# Coulomb interaction in the Bloch basis: limits and scaling

## 1. The selection rule and the operator

Take electrons confined to a plane, in a crystal of $N$ cells and area $A$ with periodic boundary conditions. In SI units their pair energy is $e^2/(4\pi\varepsilon r)$, with $\varepsilon=\varepsilon_r\varepsilon_0$. Its Fourier transform is

$$v(Q)=\frac{e^2}{2\varepsilon}\int_0^\infty J_0(Qr)\,dr=\frac{e^2}{2\varepsilon Q}.$$

A uniform neutralising background removes the term $Q=0$. The Bloch states are $\psi_{n\mathbf k}=N^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, with $u_{n\mathbf k}$ periodic and normalised in one cell. We choose $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$ for every reciprocal lattice vector $\mathbf G$. Spin sums are implied.

**Predict.** Two electrons scatter from $\mathbf k_3,\mathbf k_4$ into $\mathbf k_1,\mathbf k_2$. What happens to the matrix element if both integration variables are shifted by a lattice vector $\mathbf R$?

A change of variables leaves the integral unchanged, yet Bloch's theorem multiplies it by $e^{i(\mathbf k_3+\mathbf k_4-\mathbf k_1-\mathbf k_2)\cdot\mathbf R}$. It therefore vanishes unless

$$\mathbf k_1+\mathbf k_2=\mathbf k_3+\mathbf k_4+\mathbf G_0$$

for some reciprocal lattice vector $\mathbf G_0$. With all four wave vectors in one chosen primitive cell, a process with $\mathbf G_0\ne0$ is called umklapp.

Write the momentum transfer as $\mathbf Q=\mathbf q+\mathbf G$, with $\mathbf q$ in the first Brillouin zone. Expanding the field operators in Bloch states turns the density component $\rho_{\mathbf Q}=\int d^2r\,e^{-i\mathbf Q\cdot\mathbf r}\rho(\mathbf r)$ into

$$\rho_{\mathbf q+\mathbf G}=\sum_{nm\mathbf k}F_{nm}\,c^\dagger_{n\mathbf k}c_{m,\mathbf k+\mathbf q},\qquad F_{nm}=\langle u_{n\mathbf k}|e^{-i\mathbf G\cdot\mathbf r}|u_{m,\mathbf k+\mathbf q}\rangle .$$

Inserting the Fourier series of the pair energy gives

$$\hat V=\frac1{2A}\sum_{\mathbf q+\mathbf G\ne0}v(|\mathbf q+\mathbf G|):\!\rho_{\mathbf q+\mathbf G}\,\rho_{-\mathbf q-\mathbf G}\!:\,.$$

The colons denote normal ordering, which removes each electron's interaction with itself.

## 2. Small momentum transfer

**Predict.** At $\mathbf G=0$, what does the form factor $F_{nm}$ become as $q\to0$?

Take bands of $H(\mathbf k)=(\mathbf p+\hbar\mathbf k)^2/2m_e+U(\mathbf r)$ that are nondegenerate at $\mathbf k$, with phases that vary smoothly with $\mathbf k$. Orthonormality then gives the limit $\delta_{nm}$. First-order perturbation theory in $\mathbf q\cdot\nabla_{\mathbf k}H$ gives, for $n\ne m$,

$$F_{nm}=\frac{\langle u_n|\mathbf q\cdot\nabla_{\mathbf k}H|u_m\rangle}{E_m-E_n}+O(q^2)=\frac{\hbar\,\mathbf q\cdot\mathbf p_{nm}}{m_e(E_m-E_n)}+O(q^2),$$

where $\mathbf p_{nm}=\langle u_n|\mathbf p|u_m\rangle$. Completeness gives $|F_{mm}|^2=1-\sum_{n\ne m}|F_{nm}|^2$, so the intraband weight departs from 1 at order $q^2$. 

## 3. A graphene model and its dimensionless groups

Place one orbital on each site of a honeycomb lattice, with nearest-neighbour hopping $-t$. The bonds from an A site at the origin to its B neighbours are $\boldsymbol\delta_1=d(0,1)$ and $\boldsymbol\delta_{2,3}=d(\mp\sqrt3/2,-1/2)$. Each orbital has density $e^{-r^2/b^2}/(\pi b^2)$, with transform $g(Q)=e^{-Q^2b^2/4}$. Products of orbitals on different sites are set to zero in the density. With Bloch phases taken at the site positions,

$$H(\mathbf k)=\begin{pmatrix}0&h^*\\h&0\end{pmatrix},\qquad h=-t\sum_je^{-i\mathbf k\cdot\boldsymbol\delta_j}=|h|e^{i\chi}.$$

The bands $s=\pm1$ have energies $s|h|$ and eigenvectors $(1,se^{i\chi})/\sqrt2$. Adding the two sublattice contributions, with $\chi'=\chi(\mathbf k+\mathbf q)$, gives

$$F_{ss'}=\frac{g(Q)}2\left[1+ss'e^{i(\chi'-\chi-\mathbf G\cdot\boldsymbol\delta_1)}\right].\tag{1}$$

The bands touch at the two valleys $\mathbf K=(4\pi/(3\sqrt3\,d),0)$ and $2\mathbf K$. Put $\mathbf k=\mathbf K+\boldsymbol\kappa$, where $\boldsymbol\kappa$ has polar angle $\varphi$. Expanding the exponentials gives

$$h=\hbar v_F\kappa\,e^{i\varphi}\left[1-\frac{\kappa d}4e^{-3i\varphi}+O(\kappa^2d^2)\right],\qquad \hbar v_F=\frac32td.\tag{2}$$

The leading term is a cone. Filling it to $\kappa_F$ for two spins and two valleys gives the carrier density $n_e=\kappa_F^2/\pi$.

**Predict.** On the cone, does raising the density strengthen the interaction relative to the kinetic energy?

Both scales are linear in $\kappa_F$, so the density cancels:

$$\frac{n_ev(\kappa_F)}{\hbar v_F\kappa_F}=2\alpha,\qquad \alpha=\frac{e^2}{4\pi\varepsilon\hbar v_F}.$$

The kinetic scale is the larger for $\alpha<1/2$ and the interaction scale for $\alpha>1/2$. The coupling $\alpha$ does not enter the form factors. These involve the lengths $1/q$, $1/\kappa$, $b$ and $d$, which leave three ratios; we use $x=q/\kappa$, $Qb$ and $\kappa d$.

## 4. The ratio $q/\kappa$: chiral overlap

Set $\mathbf G=0$ and let $qb$, $qd$ and $\kappa d$ tend to zero. Then $\chi'-\chi$ is the angle $\theta$ from $\boldsymbol\kappa$ to $\boldsymbol\kappa+\mathbf q$. By (1), the intraband and interband weights $|F|^2$ are

$$W_+=\frac{1+\cos\theta}2,\qquad W_-=\frac{1-\cos\theta}2.$$

For scattering on the Fermi circle, $q=2\kappa_F\sin(\theta/2)$, so $W_+=1-q^2/(4\kappa_F^2)$. Intraband backscattering vanishes.

**Predict.** Now take $\mathbf q\perp\boldsymbol\kappa$. Do the limits $q\to0$ and $\kappa\to0$ commute?

Here $\cos\theta=(1+x^2)^{-1/2}$, and therefore

$$W_-=\frac{x^2}4-\frac{3x^4}{16}+O(x^6)\quad(x\ll1),\qquad W_-=\frac12-\frac1{2x}+O(x^{-3})\quad(x\gg1).$$

Taking $q\to0$ first gives 0, whereas taking $\kappa\to0$ first gives $1/2$. The leading terms of the two regimes cross at $x=\sqrt2$, where $W_-$ equals 0.211.

The small-$x$ result agrees with Section 2. The interband element of $\mathbf q\cdot\nabla_{\mathbf k}H$ has modulus $\hbar v_Fq$ and the band separation is $2\hbar v_F\kappa$, so $|F|=x/2$ to first order.

The ratio $x=q/\kappa$ is varied in the figure, which shows $W_-$ and its two leading terms on logarithmic axes, for $\mathbf q\perp\boldsymbol\kappa$ and $\mathbf G=0$ on the cone. The weight follows $x^2/4$ at small $x$ and approaches $1/2$ slowly at large $x$, so the two orders of limits correspond to opposite ends of one curve. It stays below both leading terms, and at their crossing, $x=\sqrt2$, it has reached only 0.211.

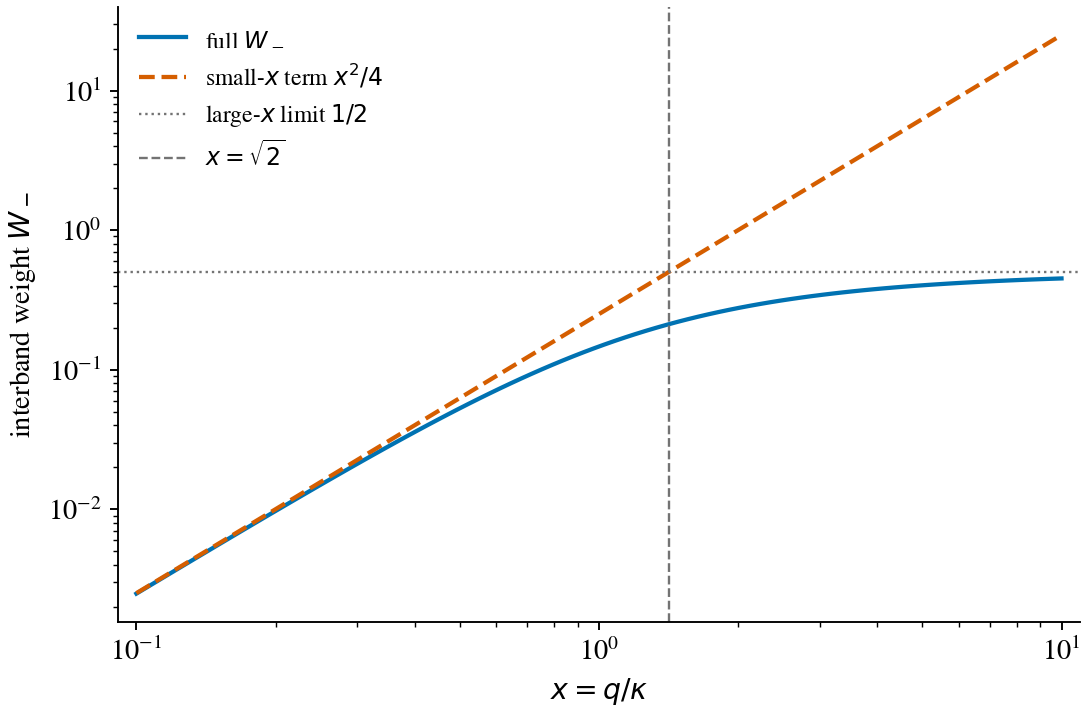

## 5. The ratio $Qb$: terms with $\mathbf G\ne0$

Every weight carries the factor $g^2=e^{-Q^2b^2/2}$. For $Qb\ll1$ it is $1-Q^2b^2/2+\dots$, and for $Qb\gg1$ it falls faster than any power. The exponent reaches $-1$ at $Qb=\sqrt2$.

**Predict.** Does the interband factor still vanish as $q\to0$ when $\mathbf G\ne0$?

The six shortest reciprocal vectors have length $G_1=4\pi/(3d)$ and $\cos(\mathbf G\cdot\boldsymbol\delta_1)=-1/2$. For them, (1) tends to an intraband weight $g^2/4$ and a nonzero interband weight $3g^2/4$.

For intraband scattering of both electrons with $q\ll\kappa$ and $\kappa d\ll1$, these six terms together stand to the $\mathbf G=0$ term in the ratio

$$6\,\frac{g^2(G_1)}4\,\frac{v(G_1)}{v(q)}=q\ell,\qquad \ell=\frac{3g^2(G_1)}{2G_1},$$

to leading order in $q$.

## 6. The ratio $\kappa d$: lattice corrections and umklapp

For $\kappa d\ll1$, (2) gives $\chi=\varphi+(\kappa d/4)\sin3\varphi+O(\kappa^2d^2)$. Reversing $\boldsymbol\kappa$ changes $\chi$ by $\pi-(\kappa d/2)\sin3\varphi$. At $\mathbf G=0$ the backscattering zero is then replaced, to leading order, by

$$\frac{|F_{ss}|^2}{g^2}=\frac{(\kappa d)^2}{16}\sin^23\varphi.$$

**Predict.** How large must $\kappa$ be before the selection rule admits umklapp?

Choose the primitive cell made of two equilateral triangles of side $G_1=\sqrt3K$, centred on $\mathbf K$ and $2\mathbf K$. Write $\mathbf k_i=\eta_i\mathbf K+\boldsymbol\kappa_i$, with $\eta_i=1$ or $2$ and $\kappa_i\le\kappa_{\max}$. The selection rule becomes

$$\boldsymbol\kappa_1+\boldsymbol\kappa_2-\boldsymbol\kappa_3-\boldsymbol\kappa_4=\mathbf G_0-\Delta\eta\,\mathbf K,\qquad\Delta\eta=\eta_1+\eta_2-\eta_3-\eta_4.$$

The left side has modulus at most $4\kappa_{\max}$. For $\Delta\eta=\pm1$ or $\pm2$, the right side has modulus at least $K$, the distance from a triangle's centre to its corners. For $\Delta\eta=0$ and $\mathbf G_0\ne0$, it has modulus at least $\sqrt3K$.

Hence for $\kappa_{\max}<K/4$ umklapp is forbidden and the population of each valley is conserved. Collinear vectors $\boldsymbol\kappa_i$ reach the threshold at $\kappa_{\max}d=\pi/(3\sqrt3)$. The terms of Section 5 contribute below this threshold too, because their $\mathbf G$ labels a Fourier component of the interaction and is distinct from $\mathbf G_0$.

## 7. Numbers for the model

Assume $t$ = 3 eV, $d$ = 0.14 nm, $b$ = 0.04 nm and $\varepsilon_r$ = 4; the results below belong to this model. At a given density of 10¹² cm⁻², $\kappa_F$ = 0.177 nm⁻¹, the Fermi energy is 112 meV and $\alpha$ = 0.571.

| Crossover | Location in the model | Comparison |
|---|---|---|
| $\alpha=1/2$ | $\varepsilon_r$ = 4.57 | assumed value 4 |
| $q/\kappa_F=\sqrt2$ | $q$ = 0.251 nm⁻¹ | $2\kappa_F$ = 0.354 nm⁻¹ |
| $Qb=\sqrt2$ | $Q$ = 35.4 nm⁻¹ | $G_1$ = 29.9 nm⁻¹ |
| $\kappa_{\max}=K/4$ | $\kappa_{\max}$ = 4.32 nm⁻¹ | 24.4 times $\kappa_F$ |

Umklapp among states on this Fermi circle is thus forbidden. The backscattering weight $|F_{ss}|^2/g^2$ at $\varphi=\pi/2$ is 3.85 × 10⁻⁵. The length $\ell$ is 0.0245 nm, so at $q=\kappa_F/10$ the six shortest $\mathbf G$ terms amount to a fraction 4.34 × 10⁻⁴ of the $\mathbf G=0$ term.

**Predict.** What changes if the density is quadrupled?

The Fermi wave number doubles, and so do the chiral crossover $\sqrt2\kappa_F$ and the fraction $q\ell$ at fixed $q/\kappa_F$. The leading backscattering weight quadruples, while $\alpha$, $\sqrt2/b$ and $K/4$ stay fixed.